# Titration curve of a resist chain with neighbour repulsion

## Problem

A resist polymer carries a row of $N$ acidic groups ROH and is in equilibrium with an aqueous base. Two adjacent groups repel each other with an energy $E$ when both are ionised to $\mathrm{RO^-}$.

(a) Derive the ionised fraction $\alpha$ of a long chain as a function of pH.

(b) Find the pH of half ionisation and the slope $d\alpha/d\ln[\mathrm{OH^-}]$ at that point.

(c) Find the width of the titration curve and the points where it is steepest.

(d) Find the effect of the chain ends at the midpoint, and obtain the midpoint slope a second time from the correlations between groups.

(e) Evaluate the results for a model of poly(4-hydroxystyrene) in tetramethylammonium hydroxide (TMAH).

## Premises and conventions

**P1. Sites.** The chain is linear, with two free ends and $N$ identical groups. Group $i$ has the state $s_i=0$ when it is neutral and $s_i=1$ when it is ionised.

**P2. Repulsion.** Each pair of adjacent ionised groups adds $E\ge 0$ to the free energy of the chain. Groups further apart do not interact. $E$ is independent of the pH and of the states of the other groups. With the Boltzmann constant $k$ and the temperature $T$, define

$$u=e^{-E/kT},\qquad 0<u\le 1 .$$

**P3. Intrinsic acidity.** A group with no ionised neighbour has the dimensionless acid constant $K_a$, with $\mathrm{p}K_a=-\log_{10}K_a$. This constant is the same for all groups, including those at the ends, and is independent of the pH.

**P4. Reservoir.** Every group is in equilibrium with a solution of fixed temperature and fixed proton activity $a_{\mathrm H}$, with $\mathrm{pH}=-\log_{10}a_{\mathrm H}$. Different chains do not interact.

**P5. Ideal solution.** The activity of water is 1, and $a_{\mathrm H}a_{\mathrm{OH}}=K_w$, with $\mathrm{p}K_w=-\log_{10}K_w$. The hydroxide activity is $a_{\mathrm{OH}}=[\mathrm{OH^-}]/c^\circ$, where $[\mathrm{OH^-}]$ is the concentration of free hydroxide and $c^\circ=1$ mol/L.

Angle brackets denote equilibrium averages. The ionised fraction is $\alpha_N=\langle\sum_i s_i\rangle/N$, and "long chain" means the limit $\alpha=\lim_{N\to\infty}\alpha_N$.

## (a) The ionised fraction

### Step 1. Statistical weight of a charge pattern

Ionising a group with no ionised neighbour transfers one proton to the reservoir. By P3 the standard free energy of this reaction is $-kT\ln K_a$. By P4 the chemical potential of the proton differs from its standard value by $kT\ln a_{\mathrm H}$. The free energy change is therefore

$$\Delta g=-kT\ln K_a+kT\ln a_{\mathrm H}.$$

Call its Boltzmann factor $z$. With P5 it takes three equivalent forms:

$$z=e^{-\Delta g/kT}=\frac{K_a}{a_{\mathrm H}}=10^{\,\mathrm{pH}-\mathrm{p}K_a}=\frac{K_a}{K_w}\,\frac{[\mathrm{OH^-}]}{c^\circ}. \tag{1}$$

At fixed temperature $K_a$ and $K_w$ are constants, so

$$d\ln z=d\ln[\mathrm{OH^-}]=\ln 10\;d(\mathrm{pH}). \tag{2}$$

A pattern $(s_1,\dots,s_N)$ has $n=\sum_{i=1}^{N}s_i$ ionised groups and $p=\sum_{i=1}^{N-1}s_is_{i+1}$ adjacent ionised pairs. By P2 its free energy, measured from the neutral chain, is $n\,\Delta g+pE$, and its Boltzmann weight is $z^nu^p$. The partition function is the sum over all $2^N$ patterns:

$$Z_N=\sum_{s_1,\dots,s_N}z^{n}u^{p}.$$

Differentiating with respect to $\ln z$ at fixed $u$ multiplies each term by $n$. One differentiation of $\ln Z_N$ thus gives the mean of $n$, and a second gives its variance:

$$\alpha_N=\frac1N\frac{\partial\ln Z_N}{\partial\ln z},\qquad \frac{\partial\alpha_N}{\partial\ln z}=\frac{\langle n^2\rangle-\langle n\rangle^2}{N}. \tag{3}$$

### Step 2. Transfer matrix

Add two auxiliary sites that are held neutral, $s_0=s_{N+1}=0$. They change neither $n$ nor $p$, and each real group now belongs to two bonds. Assign half of the factor $z^{s_i}$, in the sense of a square root, to each of these bonds:

$$z^nu^p=\prod_{i=0}^{N}M_{s_is_{i+1}},\qquad M_{ss'}=z^{(s+s')/2}\,u^{ss'} .$$

With rows and columns labelled 0 and 1,

$$M=\begin{pmatrix}1&\sqrt z\\ \sqrt z&uz\end{pmatrix}.$$

The sum over each $s_i$ joins two adjacent factors by the rule of matrix multiplication. There are $N+1$ factors and both outer indexes are 0, so

$$Z_N=\left(M^{N+1}\right)_{00}. \tag{4}$$

For $N=2$ this gives $1+2z+uz^2$, which counts one neutral pattern, two singly ionised patterns and one doubly ionised pattern with its repulsion.

### Step 3. Eigenvalues

The trace of $M$ is $1+uz$ and its determinant is $z(u-1)$. The characteristic equation is

$$\lambda^2-(1+uz)\lambda+z(u-1)=0 .$$

Its discriminant is $(1+uz)^2-4z(u-1)=(1-uz)^2+4z$, so the roots are

$$\lambda_\pm=\frac{1+uz\pm D}{2},\qquad D=\sqrt{(1-uz)^2+4z}. \tag{5}$$

For $z>0$ we have $D>0$, and the roots are distinct. Any power of $M$ can then be written as

$$M^m=\lambda_+^m\,\frac{M-\lambda_-I}{D}+\lambda_-^m\,\frac{\lambda_+I-M}{D}, \tag{6}$$

where $I$ is the unit matrix. To verify this, apply both sides to the two eigenvectors and use $\lambda_+-\lambda_-=D$. The $00$ element of (6), inserted in (4), gives

$$Z_N=A\,\lambda_+^{N+1}+(1-A)\,\lambda_-^{N+1},\qquad A=\frac{1-\lambda_-}{D}=\frac{D+1-uz}{2D}.$$

Since $D>|1-uz|$, the coefficient obeys $0<A<1$.

### Step 4. The long chain

Both $1+uz$ and $D$ are positive, so by (5) the ratio $\rho=\lambda_-/\lambda_+$ obeys $|\rho|<1$. Write

$$\ln Z_N=(N+1)\ln\lambda_++\ln\left[A+(1-A)\rho^{N+1}\right].$$

As $N\to\infty$ the square bracket tends to $A>0$. Its derivative with respect to $\ln z$ tends to that of $A$, because the remaining terms contain $\rho^{N+1}$ or $(N+1)\rho^N$, which tend to zero. The second logarithm therefore has a bounded derivative and drops out of (3) after division by $N$:

$$\alpha=\frac{z}{\lambda_+}\frac{\partial\lambda_+}{\partial z}. \tag{7}$$

From (5), $z\,\partial D/\partial z=[uz(uz-1)+2z]/D$, and hence

$$z\frac{\partial\lambda_+}{\partial z}=\frac{uz\,(D+uz-1)+2z}{2D}.$$

The definition of $D$ gives $4z=(D+uz-1)(D-uz+1)$. Using this for the term $2z$ factorises the numerator:

$$uz\,(D+uz-1)+2z=(D+uz-1)\left[uz+\frac{D-uz+1}{2}\right]=(D+uz-1)\,\lambda_+ .$$

The factor $\lambda_+$ cancels in (7), which leaves the titration curve

$$\boxed{\;\alpha=\frac12\left[1+\frac{uz-1}{\sqrt{(1-uz)^2+4z}}\right]\;} \tag{8}$$

For $E=0$ the root equals $1+z$, and (8) becomes $\alpha=z/(1+z)$. This is the Henderson–Hasselbalch law for independent groups.

## (b) Half ionisation and the slope there

### Step 5. Position of the midpoint

The denominator in (8) is positive, so $\alpha=1/2$ holds if and only if $uz=1$, that is $z=e^{E/kT}$. Taking the decimal logarithm and using (1),

$$\boxed{\;\mathrm{pH}_{1/2}=\mathrm{p}K_a+\frac{E}{kT\ln10}\;} \tag{9}$$

The corresponding hydroxide concentration is

$$[\mathrm{OH^-}]_{1/2}=c^\circ\,\frac{K_w}{K_a}\,e^{E/kT}. \tag{10}$$

The repulsion thus multiplies the concentration of free hydroxide needed for half ionisation by $1/u$.

### Step 6. Slope

Measure the distance from the midpoint by

$$x=\ln(uz)=\ln10\,\left(\mathrm{pH}-\mathrm{pH}_{1/2}\right).$$

Then $uz-1=2e^{x/2}\sinh(x/2)$ and $4z=4e^x/u$. The factor $2e^{x/2}$ cancels between the numerator and the denominator of (8):

$$\alpha=\frac12\left[1+\frac{\sinh(x/2)}{\sqrt{\sinh^2(x/2)+1/u}}\right]. \tag{11}$$

The fraction is odd in $x$, so $\alpha(-x)=1-\alpha(x)$: the curve is symmetric about its midpoint.

Put $y=\sinh(x/2)$. The two derivatives needed for the chain rule are

$$\frac{d}{dy}\,\frac{y}{\sqrt{y^2+1/u}}=\frac{1/u}{(y^2+1/u)^{3/2}},\qquad \frac{dy}{dx}=\frac12\cosh\frac x2 .$$

At fixed $u$ we have $dx=d\ln z$, which equals $d\ln[\mathrm{OH^-}]$ by (2). Including the prefactor $1/2$ of (11),

$$\frac{d\alpha}{d\ln[\mathrm{OH^-}]}=\frac{\cosh(x/2)}{4u\left[\sinh^2(x/2)+1/u\right]^{3/2}}. \tag{12}$$

This is positive for every $x$, so $\alpha$ rises monotonically from 0 to 1. At $x=0$ the numerator is 1 and the denominator is $4u\cdot u^{-3/2}=4/\sqrt u$. Therefore

$$\boxed{\;\left.\frac{d\alpha}{d\ln[\mathrm{OH^-}]}\right|_{1/2}=\frac{\sqrt u}{4}=\frac14\,e^{-E/2kT}\;} \tag{13}$$

By (2) the slope per pH unit is $(\ln10)\sqrt u/4$. Independent groups have the midpoint slope $1/4$ in (13), so the repulsion reduces it by the factor $\sqrt u$.

## (c) Shape of the curve

### Step 7. Inverse curve and width

Equation (11) reads $2\alpha-1=y/\sqrt{y^2+1/u}$. Square it, solve for $y^2$, and use $1-(2\alpha-1)^2=4\alpha(1-\alpha)$. Since $y$ has the sign of $2\alpha-1$,

$$y=\frac{2\alpha-1}{2\sqrt{u\,\alpha(1-\alpha)}} .$$

With $x=2\operatorname{arsinh}y$, the pH needed for a prescribed ionised fraction is

$$\mathrm{pH}=\mathrm{pH}_{1/2}+\frac{2}{\ln10}\operatorname{arsinh}\frac{2\alpha-1}{2\sqrt{u\,\alpha(1-\alpha)}}. \tag{14}$$

Define the width $W$ as the pH interval between $\alpha=1/4$ and $\alpha=3/4$. At these points $y=\mp1/\sqrt{3u}$, so

$$W=\frac{4}{\ln10}\operatorname{arsinh}\frac{1}{\sqrt{3u}}. \tag{15}$$

For $u=1$ this is $\log_{10}9$. It grows as $u$ decreases, so the repulsion broadens the curve as well as shifting it.

### Step 8. The steepest points

Put $C=\cosh(x/2)\ge1$ and $b=1/u-1\ge0$. The slope (12) becomes $C/[4u(C^2+b)^{3/2}]$, and

$$\frac{d}{dC}\,\frac{C}{(C^2+b)^{3/2}}=\frac{b-2C^2}{(C^2+b)^{5/2}} .$$

Since $C$ increases with $|x|$, there are two cases.

If $b\le2$, that is $E\le kT\ln3$, this derivative is negative for all $C>1$. The curve is then steepest at its midpoint.

If $b>2$, that is $E>kT\ln3$, the derivative is positive from $C=1$ up to $C^2=b/2$ and negative beyond. The midpoint is then a local minimum of the slope, lying between two maxima at $x=\pm x_*$. Inserting $C^2=b/2$ and $ub=1-u$ in the slope gives

$$x_*=2\operatorname{arcosh}\sqrt{\frac{1-u}{2u}},\qquad \left.\frac{d\alpha}{d\ln[\mathrm{OH^-}]}\right|_{\pm x_*}=\frac{1}{6\sqrt3\,(1-u)}. \tag{16}$$

In this case the chain titrates in two stages, although all its groups are identical.

## (d) Chain ends and correlations at the midpoint

### Step 9. Ionisation along a finite chain

Set $uz=1$ and keep $N$ finite. Both diagonal elements of $M$ are now 1 and both off-diagonal elements are $1/\sqrt u$. The eigenvalues are $\lambda_\pm=1\pm1/\sqrt u$, and their ratio $\rho$ takes the value

$$r=\frac{\sqrt u-1}{\sqrt u+1},\qquad -1<r\le0 .$$

Equation (6) reduces to

$$(M^m)_{00}=(M^m)_{11}=\tfrac12\lambda_+^m(1+r^m),\qquad (M^m)_{01}=(M^m)_{10}=\tfrac12\lambda_+^m(1-r^m),$$

with the convention $r^0=1$. To find $\langle s_i\rangle$, fix $s_i=1$ in the sum over patterns. The matrix product splits at that site:

$$\langle s_i\rangle=\frac{(M^i)_{01}(M^{N+1-i})_{10}}{Z_N}=\frac{(1-r^i)(1-r^{N+1-i})}{2(1+r^{N+1})}=\frac12-\frac{r^i+r^{N+1-i}}{2(1+r^{N+1})}. \tag{17}$$

The deviation from $1/2$ decays geometrically with the distance from the ends. Now average over $i$. Each of the two geometric series sums to $r(1-r^N)/(1-r)$, and $-r/(1-r)=(1-\sqrt u)/2$. Hence, at the pH given by (9),

$$\alpha_N=\frac12+\frac{1-\sqrt u}{2N}\;\frac{1-r^N}{1+r^{N+1}}. \tag{18}$$

For $E>0$ a finite chain is more than half ionised at this pH, and the excess vanishes as $1/N$.

### Step 10. The slope from the charge correlations

Fix two sites, $i$ and $i+j$ with $j\ge0$, in the ionised state, and write $l=N+1-i-j$. The product splits into three parts:

$$\langle s_is_{i+j}\rangle=\frac{(M^i)_{01}(M^j)_{11}(M^l)_{10}}{Z_N}=\frac{(1-r^i)(1+r^j)(1-r^l)}{4(1+r^{N+1})}.$$

Subtract the product of the two means given by (17). Over the common denominator $4(1+r^{N+1})^2$, the numerator is $(1-r^i)(1-r^l)$ times

$$(1+r^j)(1+r^{i+j+l})-(1-r^{j+l})(1-r^{i+j})=r^j(1+r^i)(1+r^l).$$

The covariance is therefore

$$\langle s_is_{i+j}\rangle-\langle s_i\rangle\langle s_{i+j}\rangle=\frac{r^j}{4}\;\frac{(1-r^{2i})(1-r^{2l})}{(1+r^{N+1})^2}. \tag{19}$$

Far from both ends it tends to $r^j/4$. For $E>0$ the ratio $r$ is negative, so the covariance alternates in sign: ionised and neutral groups tend to alternate. In the interior of a long chain the probability that two adjacent groups are both ionised is

$$P_{11}=\frac{1+r}{4}=\frac{\sqrt u}{2(1+\sqrt u)}, \tag{20}$$

compared with $1/4$ for independent groups at half ionisation.

The variance of $n$ in (3) is the sum of the covariances over all ordered pairs of sites. The covariances decay geometrically with $j$, and the second factor in (19) approaches 1 geometrically away from the ends. The ends thus make a bounded contribution to the variance, which drops out after division by $N$. Each interior site contributes its own variance and two covariances for every separation $j\ge1$:

$$\left.\frac{d\alpha}{d\ln z}\right|_{1/2}=\frac14\left(1+2\sum_{j=1}^{\infty}r^j\right)=\frac14\,\frac{1+r}{1-r}=\frac{\sqrt u}{4}.$$

This reproduces (13). The negative covariances reduce the fluctuation of the total charge, and by (3) they reduce its response to the hydroxide concentration by the same factor.

**Range of validity.** Equations (8) to (16) hold under P1 to P5 in the limit $N\to\infty$, with the further condition $E>kT\ln3$ for (16). Equations (17) to (19) hold under the same premises for any $N$, at $uz=1$. Equation (20) holds under these premises in the interior of a long chain, at $uz=1$.

## (e) Numerical illustration

Model poly(4-hydroxystyrene) as a chain obeying P1 to P5, with one phenolic group per repeat unit. The TMAH developer is the reservoir, at $T=$ 298 K and with a free hydroxide concentration of 0.26 mol/L. The assumed parameters of the model are $\mathrm{p}K_a=$ 10, $\mathrm{p}K_w=$ 14, $E=$ 100 meV and, for the effect of the ends, $N=$ 100. All values below are those of this model.

**Repulsion.** The thermal energy is $kT=$ 25.7 meV. Hence $E/kT=$ 3.89, $u=$ 0.0204 and $\sqrt u=$ 0.143.

**Midpoint.** By (9) the repulsion shifts the midpoint by 1.69 pH units, to $\mathrm{pH}_{1/2}=$ 11.69. By (10) this requires 0.00491 mol/L of free hydroxide, against 1.00 × 10⁻⁴ mol/L for independent groups.

**Slope.** By (13) the midpoint slope is $d\alpha/d\ln[\mathrm{OH^-}]=$ 0.0357, against $1/4$ for independent groups. Per pH unit the two slopes are 0.0821 and 0.576.

**Curve.** Equations (1) and (8) give the following ionised fractions.

| pH | $\alpha$ with repulsion | $\alpha$ for $E=0$ |
|---|---|---|
| 9 | 0.0777 | 0.0909 |
| 10 | 0.2801 | 0.5000 |
| 11 | 0.4375 | 0.9091 |
| 12 | 0.5259 | 0.9901 |
| 13 | 0.6464 | 0.9990 |
| 14 | 0.8558 | 0.9999 |

The width (15) is 3.66 pH units, against 0.95 without repulsion. Since $E>kT\ln3$, the titration has two stages. By (16) the steepest points lie at pH 9.72 and pH 13.67, where $d\alpha/d\ln[\mathrm{OH^-}]=$ 0.0982.

**Correlations and ends.** At the midpoint $r=$ −0.750, and by (20) two adjacent groups are both ionised with probability 0.0624. For the chain of 100 groups, (18) gives $\alpha_N=$ 0.5043 at the pH where the long chain is half ionised.

**State in the developer.** By P5 the developer has pH 13.41, which corresponds to $x=$ 3.97. Independent groups would have the ionised fraction 0.9996 there. With neighbour repulsion, (11) gives $\alpha=$ 0.727, so that 27 % of the phenolic groups of the long model chain remain neutral in the developer.

A flat stretch around $\alpha=1/2$ divides the titration curve of the model chain, with $E=$ 100 meV, into two stages. The plot compares this curve with those for independent groups and for the threshold $E=kT\ln3$, which rise in a single stage; all three follow from (8) with $\mathrm{p}K_a=$ 10 and $T=$ 298 K. At the pH of the developer, 13.41, these two have almost reached full ionisation, while the model chain is still in its second stage.

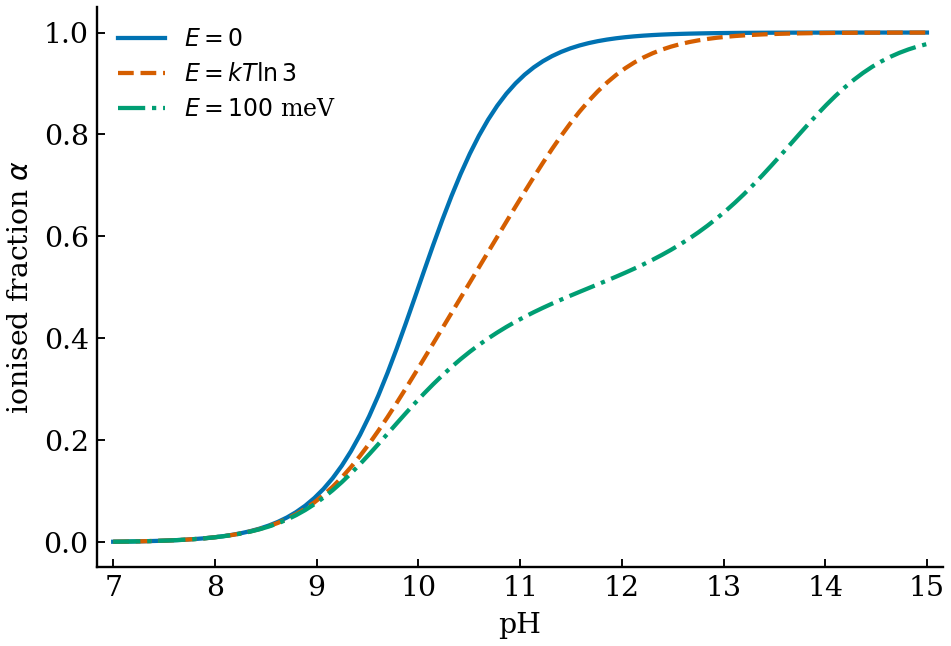

